# Saturation of the centre-to-edge thickness error in a wafer stack

## Premises and conventions

Coaxial silicon wafers of radius $R$ stand with gas gaps of width $s$ between them. The radius $r$ is measured from the common axis. Steam in an inert carrier enters each gap at its rim.

1. Temperature is uniform. Both faces bounding a gap oxidise alike and start with the same uniform oxide thickness $x_0\ge 0$.
2. The steam concentration $C(r,t)\ge 0$ (molecules per volume) is uniform across the gap. At the rim it is held at $C(R,t)=C_0$.
3. Steam moves radially by Fick's law with constant diffusivity $D$. The reaction $\mathrm{Si}+2\mathrm{H_2O}\to\mathrm{SiO_2}+2\mathrm{H_2}$ returns one gas molecule for each one taken, so it drives no net molar flow.
4. The gas is quasi-steady: storage of steam in the gap is dropped from the balance. The width $s$ is constant.
5. At the oxide surface the dissolved concentration is $HC$, with $H$ a constant (Henry's law). Dissolved oxidant crosses the oxide quasi-steadily with diffusivity $D_\mathrm{ox}$ and reacts at the silicon interface at the rate $k$ times its concentration there.
6. $N_1$ is the number of water molecules used per volume of oxide grown. By the reaction above it is twice the number density of $\mathrm{SiO_2}$ units.

Notation: $X(r,t)$ is the local thickness, $x(t)=X(R,t)$ the edge thickness, and $u=x-X$ the deficit, counted positive where the oxide is thinner than at the edge.

## Step 1: local growth law

Let $c_i$ be the dissolved concentration at the silicon interface. Equal fluxes through the oxide and into the reaction give

$$F=\frac{D_\mathrm{ox}(HC-c_i)}{X}=k\,c_i .$$

Eliminating $c_i$,

$$F=\frac{HC}{1/k+X/D_\mathrm{ox}} .$$

Since $F=N_1\,\partial X/\partial t$,

$$(2X+A)\frac{\partial X}{\partial t}=B\,\frac{C}{C_0},\qquad A=\frac{2D_\mathrm{ox}}{k},\qquad B=\frac{2D_\mathrm{ox}HC_0}{N_1}. \tag{1}$$

Here $B$ denotes the parabolic constant at the rim concentration $C_0$. The local parabolic constant $BC/C_0$ is proportional to $C$, while $A$ does not contain $C$.

## Step 2: steam balance in the gap

Take a ring of the gap between $r$ and $r+dr$. Its two faces consume $2F$ per unit area of the gap plane. The net radial diffusive inflow must supply this:

$$\frac{Ds}{r}\frac{\partial}{\partial r}\left(r\frac{\partial C}{\partial r}\right)=2N_1\frac{\partial X}{\partial t}. \tag{2}$$

The factor 2 counts the two oxidising faces.

## Step 3: eliminating time

Define $w(X)=X^2+AX$, so that $dw/dX=2X+A$. Integrating (1) over time at fixed $r$,

$$w(X)-w(x_0)=\frac{B}{C_0}\int_0^t C\,dt'. \tag{3}$$

Integrate (2) over the same time. The right side becomes $2N_1(X-x_0)$. On the left, (3) replaces the time integral of $C$, and the constant $w(x_0)$ drops out under the radial derivative:

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial w(X)}{\partial r}\right)=\frac{2N_1B}{sDC_0}\,(X-x_0),\qquad X(R)=x. \tag{4}$$

The history of the gas has disappeared: the final profile follows from the final edge thickness. At the rim, (3) gives the process time

$$t=\frac{x^2+Ax-x_0^2-Ax_0}{B}. \tag{5}$$

## Step 4: the deficit for weak depletion

Introduce the length

$$G=\frac{N_1BR^2}{2sDC_0}$$

and the number

$$\eta=\frac{G}{2x+A}.$$

To see what $\eta$ means, put the edge growth rate $B/(2x+A)$ into the right side of (2) at every radius. Two radial integrations give $[C_0-C(0)]/C_0=\eta$. So $\eta$ is the fractional depletion at the wafer centre, to first order, at the end of the run. Weak depletion means $\eta\ll1$.

To first order in the deficit:

- on the left of (4), $w(X)=w(x)-(2x+A)u$;
- on the right, $X-x_0$ is replaced by $x-x_0$, because the prefactor is already of first order.

Hence

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial u}{\partial r}\right)=-\frac{2N_1B\,(x-x_0)}{sDC_0(2x+A)} .$$

The right side does not depend on $r$. Integrating once from the axis, where the radial flux vanishes by symmetry,

$$\frac{\partial u}{\partial r}=-\frac{N_1B\,(x-x_0)}{sDC_0(2x+A)}\,r .$$

Integrating from $r$ to $R$ with $u(R)=0$ gives the first-order deficit, called $g$:

$$\boxed{\,g(r)=\frac{N_1B\,(R^2-r^2)(x-x_0)}{2sDC_0\,(2x+A)}\,} \tag{6}$$

## Step 5: bounds on the full deficit

The error of (6) can be bounded from (4) itself. Since $C\ge0$, (1) gives $X\ge x_0$. The right side of (4) is then non-negative, so $w(X)$ does not decrease with $r$, and $x_0\le X\le x$.

**Upper bound.** Use $X-x_0\le x-x_0$ in (4) and integrate twice. With $w(x)-w(X)=u(2x+A-u)$,

$$u\left(1-\frac{u}{2x+A}\right)\le g. \tag{7}$$

Because $u\le x-x_0\le(2x+A)/2$, the bracket is at least $1/2$. Therefore $u\le2g(r)\le2g(0)=2\eta(x-x_0)$. This also gives $u/(2x+A)\le\eta$. Returning to (7), $u\le g/(1-\eta)$ for $\eta<1$.

**Lower bound.** From $u\le2\eta(x-x_0)$ follows $X-x_0\ge(1-2\eta)(x-x_0)$. Integrating (4) twice with this gives $u(2x+A-u)\ge(1-2\eta)(2x+A)g$. The left side is at most $u(2x+A)$. Together,

$$(1-2\eta)\,g\;\le\;u\;\le\;\frac{g}{1-\eta}\qquad(\eta<1). \tag{8}$$

## Step 6: saturation

Write (6) as

$$g(r)=g_\infty(r)\left[1-\frac{A+2x_0}{2x+A}\right],\qquad \boxed{\,g_\infty(r)=\frac{N_1B\,(R^2-r^2)}{4sDC_0}\,} \tag{9}$$

For $r<R$ the bracket rises steadily with $x$ and tends to 1. The deficit therefore grows towards $g_\infty$, which contains no thickness. Since $\eta\to0$ as $x\to\infty$ at fixed $G$, the bounds (8) close, and the full deficit $u$ of the model has the same limit.

The cause lies in two factors that change in opposite directions as the oxide grows. To first order, the centre lags behind the edge on the growth clock by

$$\Delta t=\frac{(2x+A)\,g(0)}{B}=\frac{N_1R^2(x-x_0)}{2sDC_0}, \tag{10}$$

which increases linearly with the oxide grown. The growth rate $B/(2x+A)$ that converts this lag into thickness falls as $1/x$ at large $x$. Their product becomes constant.

**Dependence on steam concentration.** Inserting $B$ from (1),

$$g_\infty(r)=\frac{D_\mathrm{ox}H\,(R^2-r^2)}{2sD}.$$

Both $C_0$ and $N_1$ cancel. At fixed $D$, $D_\mathrm{ox}$ and $H$, diluting the steam lengthens the run but leaves the saturated deficit unchanged. Doubling the gap halves it.

**Relative error.** At the centre,

$$\frac{g(0)}{x}=\frac{G(x-x_0)}{x(2x+A)} .$$

For $x_0>0$ this vanishes at $x=x_0$ and as $x\to\infty$, and is positive between. Setting its derivative to zero gives $2x^2-4x_0x-Ax_0=0$, whose one root above $x_0$ is

$$x_\mathrm{p}=x_0+\sqrt{x_0^2+\tfrac12Ax_0}. \tag{11}$$

The relative error thus peaks at $x_\mathrm{p}$ and then falls, while the absolute error continues towards saturation.

## Numerical illustration

Wafers of diameter 200 mm oxidise at 1000 °C in 10 percent steam at a total pressure of 1 atm. The gap is 5 mm and the initial oxide 10 nm.

The model parameters are assumed: $D=$ 3 cm²/s, $B=$ 10 nm²/s at this steam concentration, $A=$ 200 nm and $N_1=$ 4.4 × 10²² cm⁻³. The thicknesses below are results of this model.

The ideal gas law gives

$$C_0=\frac{y\,p}{k_\mathrm{B}T},$$

where $y$ is the steam fraction, $p$ the total pressure and $T$ the absolute temperature, which is the Celsius temperature plus 273.15 K. Its value is 5.76 × 10¹⁷ cm⁻³. Then $G=$ 2.54 nm, and the saturated centre deficit is $g_\infty(0)=G/2=$ 1.27 nm.

| Edge thickness $x$ (nm) | Centre deficit $g(0)$ (nm) | Fraction of saturation (percent) |
|---|---|---|
| 100 | 0.572 | 45 |
| 300 | 0.922 | 72.5 |
| 1000 | 1.14 | 90 |

For the 300 nm oxide, (5) gives a process time of 14790 s, and (10) a centre lag of 73.8 s. The depletion number is $\eta=$ 0.318 percent. By (8), the full centre deficit lies between 0.9165 nm and 0.9253 nm.

The relative error peaks at $x_\mathrm{p}=$ 43.2 nm, where it is 0.683 percent. At 1000 nm it has fallen to 0.114 percent, although the absolute deficit is then the largest in the table.

The edge thickness $x$ is varied in the plot at fixed $x_0=$ 10 nm and $A=$ 200 nm. The centre deficit $g(0)$ is drawn as a share of its saturated value, and the relative error $g(0)/x$ as a share of its peak value. Beyond $x_\mathrm{p}$ the relative error falls, while the absolute deficit keeps rising and levels off towards saturation.

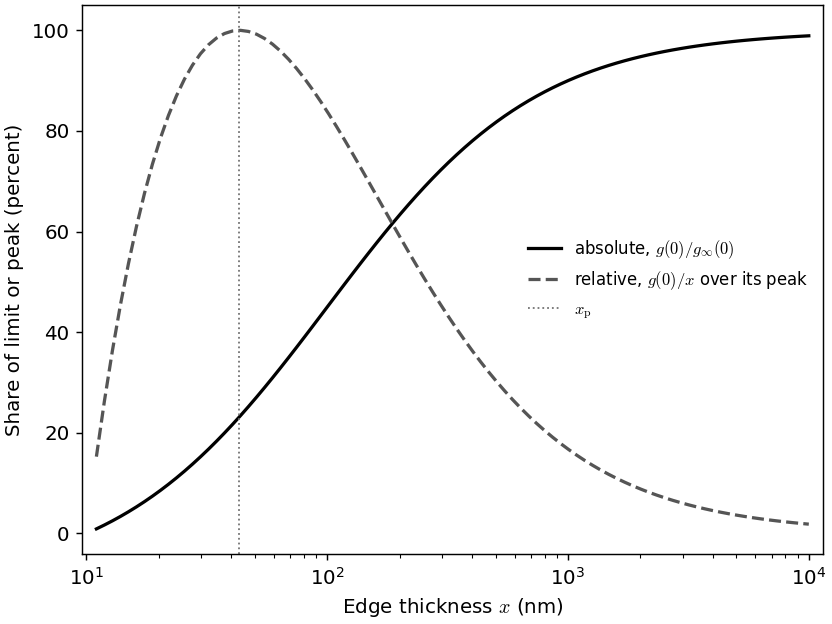

